MEMBRANE STRESS LOCKED IN A WAFER OF UNIFORM GAUSSIAN CURVATURE
Solution key (12 marks)

QUESTION

A fused silica wafer of diameter 100 mm and thickness h = 0.2 mm is flat before a tensile chromium film is deposited on it. With the film it is a cylinder, concave towards the film, with radius of curvature ρ = 2 m along x and straight lines along y. Find the midplane stress that the curvature locks into the wafer.

Premises and conventions

• The wafer is modelled as a homogeneous, isotropic, linearly elastic disk of radius R with an assumed Young's modulus E = 70 GPa and an assumed Poisson ratio ν = 0.17. The numbers below are those of this model.
• Tension is positive. The deflection w is measured towards the film side. Slopes are small compared with 1; here the largest is R/ρ = 0.0250. Strains are kept to second order in the slopes.
• The film is thin compared with the wafer and enters through its force per unit length alone. This force is assumed to be f along x and νf along y, uniform over the wafer. The edge carries no external load.
• The wafer balances the film by uniform midplane stresses −f/h along x and −νf/h along y. The symbols σr and σθ denote the stress that curvature adds to these.

WRONG ATTEMPT (its answer is false)

W1. A free disk bent to uniform Gaussian curvature K carries σr = σθ = EKR²/16 at its centre and σθ = −EKR²/8 at its edge.

W2. The wafer is bent with radius of curvature ρ, so K = 1/ρ².

W3. The stress at the centre is therefore ER²/(16ρ²) = 2.73 MPa, and the hoop stress at the edge is −ER²/(8ρ²) = −5.47 MPa.

Wrong answer: the curvature locks in a hoop compression of 5.47 MPa at the edge.

THE SYMPTOM (2 marks)

Take the edge point x = R, y = 0. There the hoop direction is y, and σr = 0. By Hooke's law the attempt predicts a strain σθ/E = −R²/(8ρ²) = −7.81 × 10⁻⁵ along y.

Now roll a flat sheet into the cylinder by the map

(x, y) → (ρ sin(x/ρ), y, ρ[1 − cos(x/ρ)]).

A step dx becomes a step of squared length [cos²(x/ρ) + sin²(x/ρ)] dx² = dx². A step dy keeps its length, and the two steps stay perpendicular. Every length in the midplane is preserved, so rolling needs no midplane strain. The predicted shortening along y contradicts this.

THE FAULTY LINE (2 marks)

Line W2 is false. Gaussian curvature is the product of the two principal curvatures, K = κ₁κ₂. The value 1/ρ² belongs to a spherical cap, where κ₁ = κ₂ = 1/ρ. The cylinder has κ₁ = 1/ρ and κ₂ = 0, hence K = 0. Line W1 is correct, as the derivation below shows.

MENDED DERIVATION (6 marks)

Step 1. Compatibility. With in-plane displacements u and v, and subscripts after a comma for derivatives, the midplane strains are

εx = u,x + (w,x)²/2
εy = v,y + (w,y)²/2
γxy = u,y + v,x + w,x w,y.

Eliminating u and v gives

εx,yy + εy,xx − γxy,xy = (w,xy)² − w,xx w,yy = −K,

where K = w,xx w,yy − (w,xy)² is the Gaussian curvature for small slopes.

Step 2. Stress. Insert Hooke's law for plane stress, Eεx = σx − νσy, Eεy = σy − νσx and Eγxy = 2(1 + ν)τxy. In-plane equilibrium gives σx,xx + σy,yy = −2τxy,xy. The terms in ν cancel, and

∇²(σx + σy) = −EK.

The uniform stresses that balance the film drop out of this equation.

Step 3. Symmetry. For uniform K the source term is the same everywhere, and the circular edge is free of traction from the added stress. The difference of two solutions would be a compatible elastic stress field without load, which has zero strain energy and therefore vanishes. The solution is unique and hence axisymmetric, even where w is not.

Step 4. First integration. Let s = σr + σθ. Then

(1/r) d(r ds/dr)/dr = −EK.

With s finite at r = 0, this gives s = B − EKr²/4, where B is a constant.

Step 5. Second integration. Radial equilibrium reads σθ = d(rσr)/dr, so that d(r²σr)/dr = rs. With σr finite at r = 0,

σr = B/2 − EKr²/16.

The free edge, σr(R) = 0, fixes B = EKR²/8. Therefore

σr = EK(R² − r²)/16
σθ = EK(R² − 3r²)/16
σθ(R) = −EKR²/8.

Check: the hoop force across a radius, h∫σθ dr from 0 to R, equals h[rσr] between these limits, which is zero as a free disk requires.

Step 6. The cylinder. Here w = x²/(2ρ), so w,xx = 1/ρ and w,yy = w,xy = 0. Hence K = 0 and

σr = σθ = 0 at every r.

Correct answer: the curvature locks no midplane stress into the cylindrical wafer.

The plot below shows the stresses of Step 5 across the wafer for the false value K = 1/ρ², which belongs to a spherical cap, and for the cylinder's K = 0, with E = 70 GPa, R = 50 mm and ρ = 2 m. For the cap, σr falls from its central tension to zero at the edge, while σθ changes sign and ends in compression. For the cylinder both stay at zero.

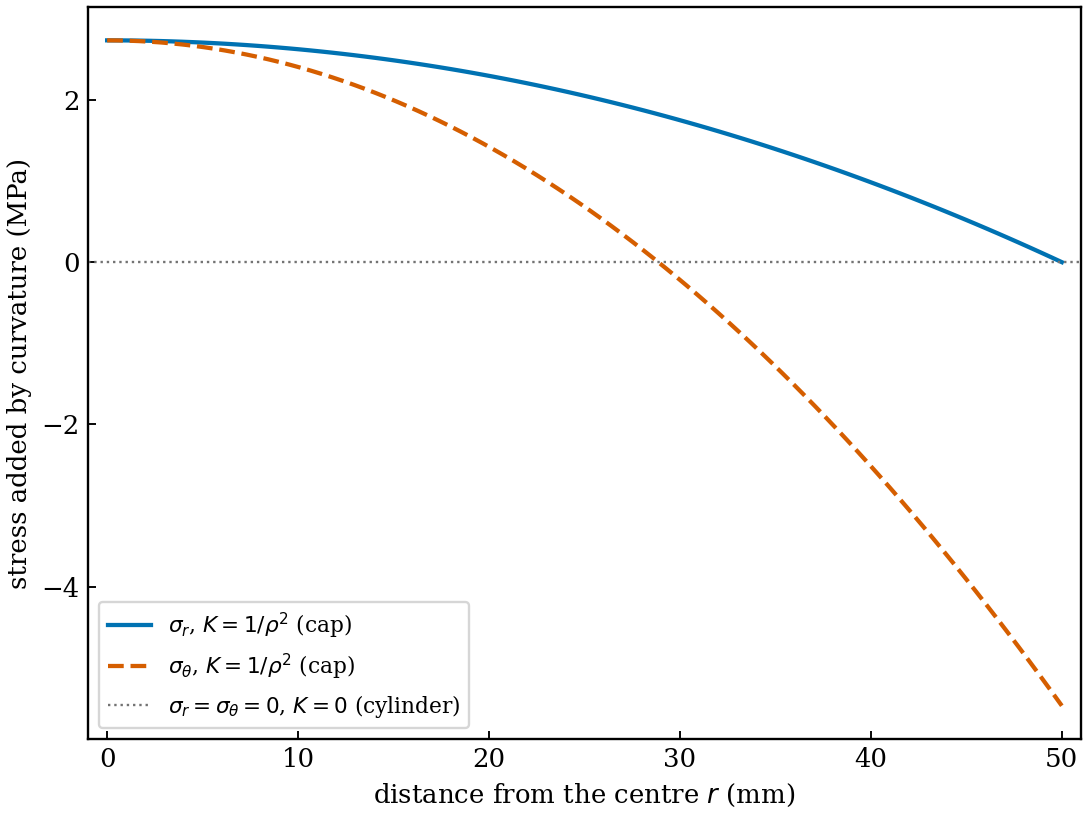

Step 7. What remains in the midplane. The film acts at a distance h/2 from the midplane. With D = Eh³/[12(1 − ν²)], the moment balance along x is fh/2 = D/ρ, which gives

f = Eh²/[6(1 − ν²)ρ] = 240 N/m.

Along y the wafer's bending moment has magnitude νD/ρ and is balanced by νfh/2. The assumed film forces thus hold the cylinder in equilibrium with a free edge. The midplane stresses are the uniform ones named in the premises:

along x: −f/h = −1.20 MPa
along y: −νf/h = −0.204 MPa.

They balance the film force and do not come from Gaussian curvature.

SIZE OF THE ERROR (2 marks)

Stress added by curvature, in MPa:

Centre, σr and σθ: wrong attempt +2.73; correct 0
Edge, σθ: wrong attempt −5.47; correct 0

The whole of each wrong value is error. To set a scale, divide the false edge stress by the largest midplane compression that is present, f/h. With the cylinder's rise δ = R²/(2ρ) = 0.625 mm at x = R,

[ER²/(8ρ²)]/(f/h) = 3(1 − ν²)δ/(2h) = 4.55.

The false stress is thus 4.55 times the largest true midplane compression. At fixed h and ν this ratio grows in proportion to the rise δ.